# Appendix: Growth-rate dispersion of the gas-diffusion roughening instability

**Conventions and premises.** The mean film surface lies at $z=0$, with $z$ pointing into the gas, and the coordinate frame moves with this mean surface. A ripple is $h(x,t)=\varepsilon\,e^{st}\cos qx$ with $q>0$. It grows if $s>0$ and decays if $s<0$. One dilute precursor limits growth. Its concentration is $c$ (molecules per volume), its gas diffusivity is $D$, and the gas is isothermal and stagnant up to a height $\delta$, where $c=c_\infty$ is held fixed. The surface consumes $kc$ molecules per area and time, with $k$ independent of slope and curvature. Each consumed molecule adds a film volume $\Omega$. Gas transport is continuum diffusion. "Linear" means first order in $\varepsilon$.

In Problems 1 to 4 growth is slow: the gas field is taken as stationary at each instant, and the motion of the surface is dropped from the gas equations. Problem 5 restores both effects for $q\delta\gg1$ and finds when the boxed result of Problem 3 follows.

## Problem 1. The flat film

Find the concentration profile and the growth rate $V$ of a flat surface.

**Solution.** Stationary diffusion requires $c_0''=0$, so $c_0(z)=c_s+Gz$. The diffusive supply equals the consumption at the surface:

$$DG=kc_s .$$

The condition $c_s+G\delta=c_\infty$ then gives

$$c_s=\frac{c_\infty}{1+k\delta/D},\qquad V=\Omega kc_s=\Omega DG .$$

The gradient $G$ is positive, so a point raised into the gas meets a higher unperturbed concentration. This is the source of the instability.

## Problem 2. The gas above a ripple

Find the change in surface concentration caused by a small ripple, first for finite $\delta$ and then for $q\delta\gg1$.

**Solution.** Let $a=\varepsilon e^{st}$ be the instantaneous amplitude. The correction to $c_0$ must satisfy Laplace's equation and vanish at $z=\delta$:

$$c=c_0(z)+c_1\,\frac{\sinh q(\delta-z)}{\sinh q\delta}\cos qx .$$

Its $z$-derivative at $z=0$ is $-Qc_1\cos qx$, with $Q=q\coth q\delta$. The unperturbed field has no gradient along $x$, so tilting the surface normal changes the normal derivative at second order. The linear part of $D\,\partial_nc=kc$, taken at $z=h$, is therefore

$$-DQc_1=k(Ga+c_1),\qquad c_1=-\frac{kGa}{k+DQ}.$$

The surface concentration changes by $\delta c\,\cos qx$, where

$$\delta c=Ga+c_1=Ga\,\frac{DQ}{k+DQ}.$$

The first term, $Ga$, is the gain from reaching upward. The second, $c_1$, is the depletion caused by the extra consumption at the crest. Their sum is positive, so crests are better supplied than troughs.

The identity

$$Q=q\left(1+\frac{2}{e^{2q\delta}-1}\right)$$

shows that $Q\to q$ when the ripple is short compared with the layer, $q\delta\gg1$.

## Problem 3. The dispersion relation

Add smoothing by surface diffusion and find $s(q)$ for $q\delta\gg1$.

**Solution.** The vertical growth rate is $\Omega kc\sqrt{1+h_x^2}$, and the square root differs from 1 at second order. With $Q=q$ and $\Omega DG=V$, the gas contributes

$$\frac{\Omega k\,\delta c}{a}=\frac{Vkq}{k+Dq}.$$

For an isotropic surface energy $\gamma$, the chemical potential of a film unit of volume $\Omega$ is, to first order, $\mu=-\Omega\gamma h_{xx}$ relative to a flat surface. Let the surface flux be $J=-M\mu_x$ with constant mobility $M>0$. Conservation of volume gives

$$h_t=-\Omega J_x=\Omega M\mu_{xx}=-Bh_{xxxx},\qquad B=\Omega^2\gamma M .$$

A cosine ripple thus acquires the rate $-Bq^4$. The sum is

$$\boxed{\,s(q)=\frac{Vkq}{k+Dq}-Bq^4\,}$$

The length $D/k$ separates two forms of the gas term:

- For $Dq\ll k$ it tends to $Vq$, so the supply through the gas sets the rate.
- For $Dq\gg k$ it tends to the constant $Vk/D$, so the surface reaction limits the advantage of the crests.

## Problem 4. Unstable band and fastest ripple

Find which ripples grow, which grows fastest, and how much a ripple can grow while a thickness $H$ is deposited.

**Solution.** Measure $q$ in units of $k/D$:

$$u=\frac{Dq}{k},\qquad b=\frac{Bk^3}{VD^3},\qquad s=\frac{Vk}{D}\left(\frac{u}{1+u}-bu^4\right).$$

The ratio $s/u$ falls steadily from a positive value to $-\infty$. It has one zero, $u_c$, given by

$$b\,u_c^3(1+u_c)=1 .$$

Ripples with $0<u<u_c$ grow, and those with $u>u_c$ decay.

The second derivative of $s$ is negative for all $u>0$, so there is one maximum $u_m$. Setting the first derivative to zero gives

$$4b\,u_m^3(1+u_m)^2=1 .$$

Eliminating $b$ yields the peak rate

$$s_m=\frac{Vk}{D}\,\frac{u_m(3+4u_m)}{4(1+u_m)^2}.$$

The limits of the condition for $u_m$ are

$$q_m\to\left(\frac{V}{4B}\right)^{1/3}\ (b\to\infty),\qquad q_m\to\left(\frac{Vk^2}{4BD^2}\right)^{1/5}\ (b\to0).$$

Since $u/(1+u)<1$, every rate obeys $s<Vk/D$. Depositing a thickness $H$ takes the time $H/V$, so the amplitude ratio obeys

$$\frac{a(H/V)}{a(0)}=e^{sH/V}<e^{kH/D}.$$

This bound contains neither $V$ nor $B$. Within linear theory, strong amplification requires a film thicker than $D/k$.

## Problem 5. What slow growth means

Restore the time dependence of the gas and the motion of the surface, again for $q\delta\gg1$. Find when the boxed result follows.

**Solution.** In the moving frame the gas obeys $\partial_tc=D\nabla^2c+V\partial_zc$. The flat profile is now curved, with $c_0''(0)=-VG/D$. A correction proportional to $e^{st-\kappa z}\cos qx$ requires

$$\kappa^2=q^2+\frac{s+V\kappa}{D},\qquad \kappa=\frac{V}{2D}+\sqrt{\frac{V^2}{4D^2}+q^2+\frac sD}.$$

The advancing surface also sweeps up gas. With $v_n$ its normal velocity, the balance is $D\,\partial_nc+v_nc=kc$. For the flat film this gives $DG=(k-V)c_s$. Its linear part for the ripple is

$$-VGa-D\kappa c_1+V(Ga+c_1)+s\,a\,c_s=k(Ga+c_1).$$

Solving for $c_1$ and inserting $V=\Omega kc_s$ gives

$$s+Bq^4=V\,\frac{(k-V)(\kappa-V/D)+s}{k-V+D\kappa}.$$

This is an implicit equation for $s$. It reduces to the boxed result when

$$V\ll k,\qquad V\ll Dq,\qquad |s|\ll Dq^2,\qquad |s|\ll kq .$$

For growing ripples the boxed result gives $0<s<Vq$, so the last two conditions follow from the first two.

## Problem 6. GaAs from trimethylgallium and arsine

Apply the result to a model of GaAs growth at 950 K with $V=$ 1 nm/s and a final thickness $H=$ 5 µm. Arsine is in excess, so trimethylgallium is taken as the limiting precursor, with one gallium atom incorporated per consumed molecule. The assumed model parameters are:

- gas diffusivity $D=$ 0.5 cm²/s;
- surface reaction coefficient $k=$ 2 m/s;
- smoothing coefficient $B=$ 10⁻²⁸ m⁴/s;
- layer height $\delta=$ 0.5 cm.

Find the unstable wavelengths and the amplification, and check the premises.

**Solution.** The crossover length is $D/k=$ 25 µm, and the smoothing parameter is $b=$ 6.40 × 10⁻⁶. The two conditions of Problem 4 give $u_m=$ 7.90 and $u_c=$ 19.6. With $\lambda=2\pi/q$, the fastest ripple has

$$\lambda_m=\frac{2\pi D}{k\,u_m},$$

which is 19.9 µm. Ripples shorter than $\lambda_c=$ 8.00 µm decay. The deposition lasts $H/V=$ 5000 s. The boxed formula then gives:

| Wavelength (µm) | $s$ (s⁻¹) | Amplitude ratio after growth |
|---|---|---|
| 10 | 2.20 × 10⁻⁵ | 1.12 |
| 19.9 (fastest) | 3.45 × 10⁻⁵ | 1.19 |
| 50 | 3.03 × 10⁻⁵ | 1.16 |
| 200 | 1.76 × 10⁻⁵ | 1.09 |

The bound $e^{kH/D}$ is 1.22, and the fastest ripple stays below it. In this model, an existing ripple grows by a factor of at most 1.19 during the whole deposition.

How sharply does the instability select its fastest wavelength? The plot shows the boxed growth rate against $\lambda$, with and without the smoothing term, for $V=$ 1 nm/s, $D=$ 0.5 cm²/s, $k=$ 2 m/s and $B=$ 10⁻²⁸ m⁴/s. Smoothing cuts the band off steeply at $\lambda_c$, whereas beyond $\lambda_m$ the rate falls only gradually and the two curves merge, so the selection is weak on the long-wavelength side.

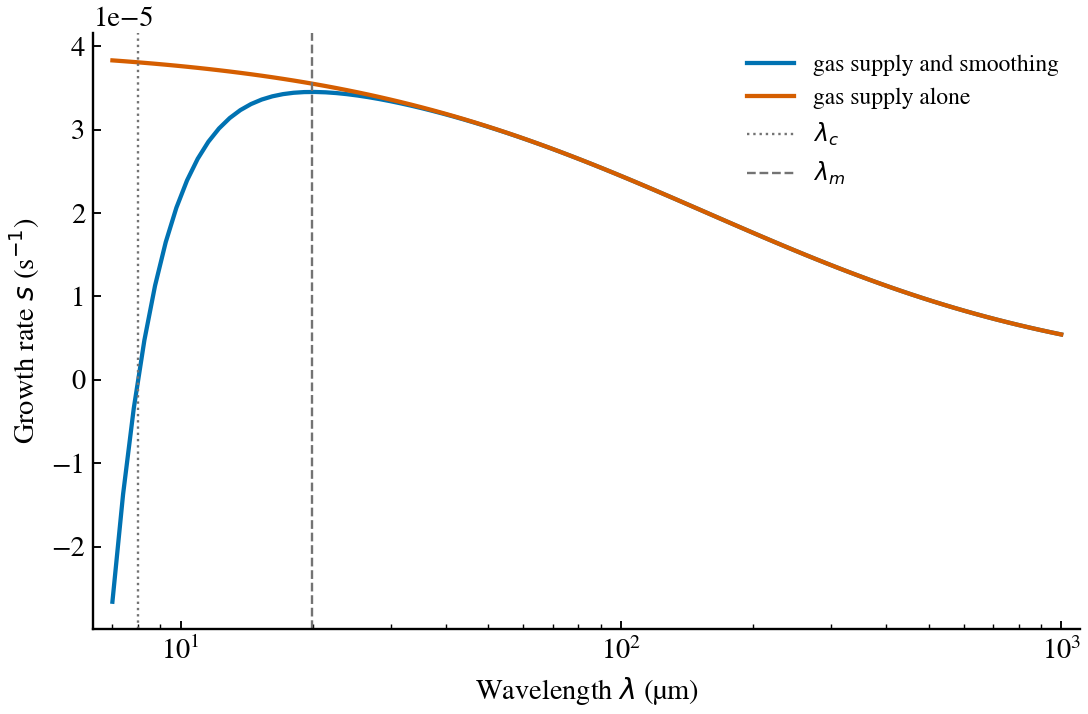

**Check of the premises.**

- *Short ripples.* For the longest wavelength in the table, $q\delta=$ 157, so $Q$ may be replaced by $q$.
- *Slow growth.* At the fastest ripple $V/k=$ 5.00 × 10⁻¹⁰ and $V/(Dq_m)=$ 6.33 × 10⁻¹¹. Both conditions of Problem 5 hold.
- *Continuum gas.* Define a transport free path by $\ell=3D/\bar v$, with $\bar v=\sqrt{8k_BT/(\pi m)}$ and the molecular mass $m=$ 114.8 amu. Then $\ell=$ 0.358 µm and $q_m\ell=$ 0.113. At the cutoff, $q_c\ell=$ 0.281. The continuum premise $q\ell\ll1$ is therefore better satisfied at the fastest ripple than at the cutoff.

These wavelengths and ratios belong to the model with the assumed $D$, $k$ and $B$. For other parameters that also satisfy the premises checked above, the same two equations for $u_m$ and $u_c$ give the fastest ripple and the edge of the unstable band.